\section*{From a red LED into a polymer fibre: a Lambertian source at work}

\subsection*{The problem}

A model red AlGaInP LED emits from a flat, round face into air of refractive index 1. The radiance $L$ is the same at every point of the face and in every outward direction, so the face is a Lambertian source. A step-index polymer fibre stands in front of it. The two axes coincide, and the fibre's end face is parallel to the LED's face.

The data are as follows. The first four rows are assumed parameters of the model; the last three are chosen distances.

\begin{center}
\begin{tabular}{lll}
Quantity & Symbol & Value \\ \hline
Total emitted power (assumed) & $\Phi$ & 2 mW \\
Radius of the emitting face (assumed) & $R$ & 0.15 mm \\
Radius of the fibre core (assumed) & $a$ & 0.5 mm \\
Numerical aperture of the fibre in air (assumed) & $\mathrm{NA}$ & 0.5 \\
Air gap between LED and fibre & $g$ & 0.2 mm \\
Distance of a screen, used in part 5 & $z$ & 40 mm \\
Off-axis position on that screen & $s$ & 30 mm \\
\end{tabular}
\end{center}

The fibre is modelled by one rule: a ray that meets the core at an angle of at most $\theta_a$ to the axis is guided, and any other ray is lost. Here $\sin\theta_a=\mathrm{NA}$. The air neither absorbs nor scatters, and the fibre face and the screen reflect nothing.

Find:
\begin{enumerate}
\item the exitance $M$ and the radiance $L$ of the LED;
\item its radiant intensity along the axis and at $\theta=\pi/3$;
\item the power guided by the fibre;
\item the irradiance at the centre of the core, and the part of it that is guided;
\item with the fibre removed, the irradiance on a parallel screen at distance $z$, on the axis and at the distance $s$ from it.
\end{enumerate}

\subsection*{Conventions}

The angle $\theta$ is measured from the normal of the emitting face, and $\varphi$ is the azimuth about that normal. Radiance is power per unit solid angle and per unit of \emph{projected} source area. An area element $dA$ therefore sends into the solid angle $d\Omega$ the power
\begin{equation}
d^2\Phi = L\,\cos\theta\,dA\,d\Omega, \qquad d\Omega=\sin\theta\,d\theta\,d\varphi .
\label{eq:def}
\end{equation}
The steradian is a dimensionless unit. It is written in radiance and intensity, and it drops out when a solid angle has been integrated over.

\subsection*{Part 1: exitance and radiance}

Exitance is the emitted power per unit area of the face, summed over the outward hemisphere.

\textbf{Predict.} The hemisphere has a solid angle of $2\pi$. Will the exitance be $2\pi L$, or something smaller?

It must be smaller, because the factor $\cos\theta$ in (\ref{eq:def}) reduces the contribution of every oblique direction. The integral gives
\begin{equation}
M=\int_0^{2\pi}\!d\varphi\int_0^{\pi/2} L\cos\theta\,\sin\theta\,d\theta
 = 2\pi L\cdot\frac12=\pi L .
\label{eq:M}
\end{equation}
The average of $\cos\theta$ over the hemisphere is thus $1/2$.

The face has the area
\begin{equation}
A=\pi R^2=0.0707\ \mathrm{mm^2},
\end{equation}
and since the radiance is uniform over it,
\begin{equation}
M=\frac{\Phi}{A}=28.3\ \mathrm{mW\,mm^{-2}},
\qquad
L=\frac{M}{\pi}=9.01\ \mathrm{mW\,mm^{-2}\,sr^{-1}} .
\end{equation}

\subsection*{Part 2: radiant intensity}

Intensity is the power per unit solid angle from the whole face.

\textbf{Predict.} The radiance does not depend on angle. Does the intensity?

It does. Integrating (\ref{eq:def}) over the face at a fixed direction leaves the cosine in place:
\begin{equation}
I(\theta)=L A\cos\theta=\frac{\Phi}{\pi}\cos\theta .
\label{eq:I}
\end{equation}
The second form uses $\Phi=\pi L A$. Seen obliquely, the face keeps its radiance but shows a smaller projected area. The values are
\begin{equation}
I(0)=0.637\ \mathrm{mW\,sr^{-1}},
\qquad
I(\pi/3)=0.318\ \mathrm{mW\,sr^{-1}} .
\end{equation}

\subsection*{Part 3: power guided by the fibre}

The acceptance angle is
\begin{equation}
\theta_a=\arcsin \mathrm{NA}=30.0^\circ .
\end{equation}
Two questions have to be settled: how much power leaves the LED within this angle, and whether all of it lands on the core.

\textbf{Predict.} The acceptance cone fills the fraction $1-\cos\theta_a=0.134$ of the hemisphere's solid angle. Is the fraction of the power in the cone larger, equal or smaller?

It is larger, because the cone surrounds the axis, where the intensity is highest. For a cone of half-angle $\theta_c$ about the normal, stop the integral of (\ref{eq:M}) at $\theta_c$ and divide by the full result:
\begin{equation}
\frac{\Phi(\theta_c)}{\Phi}
=\frac{2\pi L A\int_0^{\theta_c}\cos\theta\sin\theta\,d\theta}{\pi L A}
=\sin^2\theta_c .
\label{eq:cone}
\end{equation}
At $\theta_c=\theta_a$ this fraction is $\mathrm{NA}^2=0.25$.

Now the second question. A ray at an angle of at most $\theta_a$ moves sideways by at most $g\tan\theta_a$ while it crosses the gap. It starts no farther than $R$ from the axis, so it lands no farther from the axis than
\begin{equation}
R+g\tan\theta_a=0.265\ \mathrm{mm}.
\end{equation}
This is less than the core radius of 0.5 mm, so every ray in the acceptance cone meets the core. The same condition permits any gap up to
\begin{equation}
g_{\max}=\frac{a-R}{\tan\theta_a}=0.606\ \mathrm{mm}.
\end{equation}

The guided power follows:
\begin{equation}
P_f=\Phi\,\mathrm{NA}^2
=(2\ \mathrm{mW})\,(0.5)^2
=0.500\ \mathrm{mW}.
\label{eq:fibre}
\end{equation}
Within this model, moving the fibre closer cannot raise $P_f$: the rest of the light leaves at angles that the fibre does not guide.

\subsection*{Part 4: irradiance at the centre of the core}

Now change viewpoint and look back from the centre of the core towards the LED. Let $r$ be the distance to an element $dA$ of the emitting face. Since the two faces are parallel, the connecting line makes the same angle $\theta$ with both normals. A small receiving area $dA'$ occupies the solid angle $dA'\cos\theta/r^2$ as seen from the source. By (\ref{eq:def}) it receives
\begin{equation}
d^2\Phi=L\,(dA\cos\theta)\,\frac{dA'\cos\theta}{r^2}.
\label{eq:exchange}
\end{equation}
Seen from the receiver, the source element fills the solid angle $d\Omega'=dA\cos\theta/r^2$. Dividing by $dA'$ gives the irradiance contribution
\begin{equation}
dE=L\cos\theta\,d\Omega' .
\end{equation}

\textbf{Predict.} This integrand has appeared before. Which earlier result can be reused, and with what upper limit?

It is the integrand of the exitance, cut off at the angle $\theta_d$ at which the rim of the LED is seen. Hence
\begin{equation}
E_0=2\pi L\int_0^{\theta_d}\cos\theta\sin\theta\,d\theta
=\pi L\sin^2\theta_d,
\qquad
\sin\theta_d=\frac{R}{\sqrt{R^2+g^2}} .
\label{eq:disc}
\end{equation}
As a check, let $g$ tend to zero. Then $\sin\theta_d$ tends to 1 and $E_0$ tends to $\pi L=M$: in contact, the receiver's centre gets the power per area that the face emits.

For the stated gap, $\sin\theta_d=0.60$, and
\begin{equation}
E_0=M\sin^2\theta_d=10.2\ \mathrm{mW\,mm^{-2}} .
\end{equation}

\textbf{Predict.} Is all of this irradiance guided?

Compare the two sines. The rim of the LED appears at $\sin\theta_d=0.60$, while the fibre accepts rays up to $\sin\theta_a=0.5$. Light from the outer zone of the LED therefore reaches the centre of the core too steeply. The guided part is found by stopping the integral at $\theta_a$ instead of $\theta_d$:
\begin{equation}
E_{0,f}=\pi L\,\mathrm{NA}^2=7.07\ \mathrm{mW\,mm^{-2}} .
\end{equation}
This is the fraction 0.694 of $E_0$. It differs from the fraction $\mathrm{NA}^2$ of part 3 because the reference differs: here it is the light arriving at one point, there it was all the light leaving the LED.

The irradiance at the centre of the core, in total and in its guided part, is plotted against the gap $g$, with $\Phi=2$ mW, $R=0.15$ mm and $\mathrm{NA}=0.5$ held fixed. As the gap widens, the total falls steadily, while the guided part stays constant until the two curves meet at $g=R/\tan\theta_a=0.260$ mm. There the rim of the LED is seen exactly at the acceptance angle, and beyond it all the light that reaches the centre is guided.

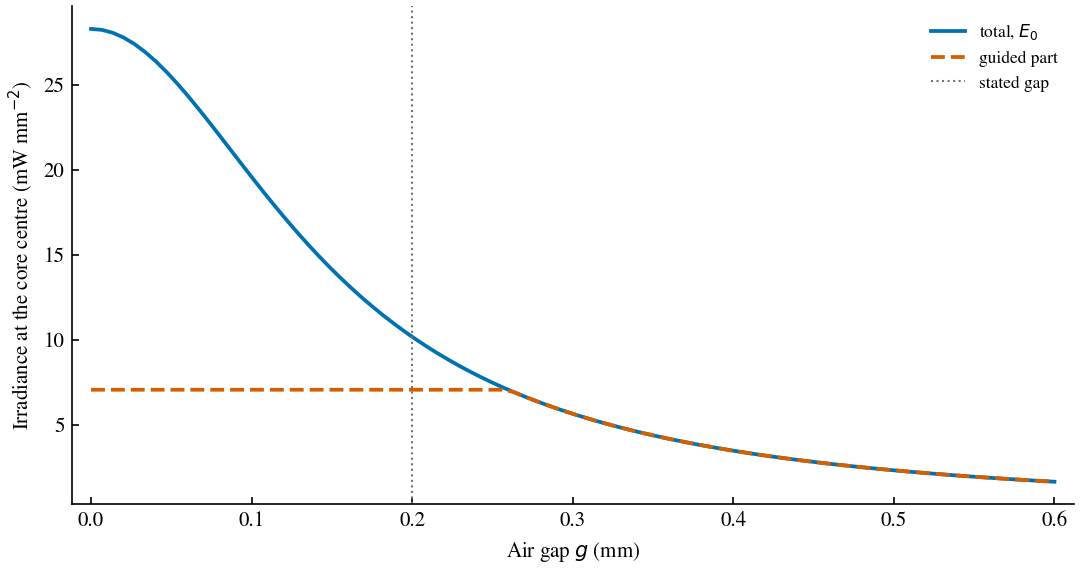

\subsection*{Part 5: the distant screen}

Remove the fibre and place the screen at the distance $z$. Treat the LED as a small source: $r$ and $\theta$ are taken to be the same for all its elements. Equation (\ref{eq:exchange}), integrated over the face and divided by $dA'$, then becomes
\begin{equation}
E=\frac{L A\cos^2\theta}{r^2}.
\end{equation}

\textbf{Predict.} The screen is flat, so $r$ grows as the point moves off the axis. What total power of $\cos\theta$ will result?

From $r=z/\cos\theta$, the distance contributes two more cosines:
\begin{equation}
E(\theta)=\frac{L A}{z^2}\cos^4\theta,
\qquad
\cos\theta=\frac{z}{\sqrt{z^2+s^2}} .
\label{eq:cos4}
\end{equation}
One cosine comes from the projected source, one from the tilted incidence on the screen, and two from the longer path.

On the axis,
\begin{equation}
E(0)=\frac{L A}{z^2}=0.398\ \mathrm{W\,m^{-2}} .
\end{equation}
At $s=30$ mm the cosine is 0.80, so that
\begin{equation}
E(\theta)=0.398\ \mathrm{W\,m^{-2}}\times(0.80)^4
=0.163\ \mathrm{W\,m^{-2}} .
\end{equation}

Was the small-source step justified on the axis? Equation (\ref{eq:disc}), with $g$ replaced by $z$, gives the irradiance of the finite disc. The ratio of the small-source value to it is
\begin{equation}
\frac{\pi R^2L/z^2}{\pi L R^2/(R^2+z^2)}=1+\frac{R^2}{z^2}.
\end{equation}
The excess $R^2/z^2$ is 14.1 parts per million.

\textbf{Predict.} If (\ref{eq:cos4}) is summed over an infinitely wide screen, what power should come out?

All emitted light travels towards the screen, so the sum must be $\Phi$. Rings of radius $s$ and area $2\pi s\,ds$ give
\begin{equation}
\int_0^\infty \frac{L A z^2}{(z^2+s^2)^2}\,2\pi s\,ds
=\pi L A=\Phi ,
\end{equation}
as energy conservation requires.

\subsection*{Answers}

\begin{enumerate}
\item $M=28.3\ \mathrm{mW\,mm^{-2}}$ and $L=9.01\ \mathrm{mW\,mm^{-2}\,sr^{-1}}$.
\item $I(0)=0.637\ \mathrm{mW\,sr^{-1}}$ and $I(\pi/3)=0.318\ \mathrm{mW\,sr^{-1}}$.
\item The fibre guides $P_f=0.500\ \mathrm{mW}$, the fraction $\mathrm{NA}^2$ of the emitted power.
\item The centre of the core receives $10.2\ \mathrm{mW\,mm^{-2}}$, of which $7.07\ \mathrm{mW\,mm^{-2}}$ is guided.
\item The screen receives $0.398\ \mathrm{W\,m^{-2}}$ on the axis and $0.163\ \mathrm{W\,m^{-2}}$ at the off-axis point.
\end{enumerate}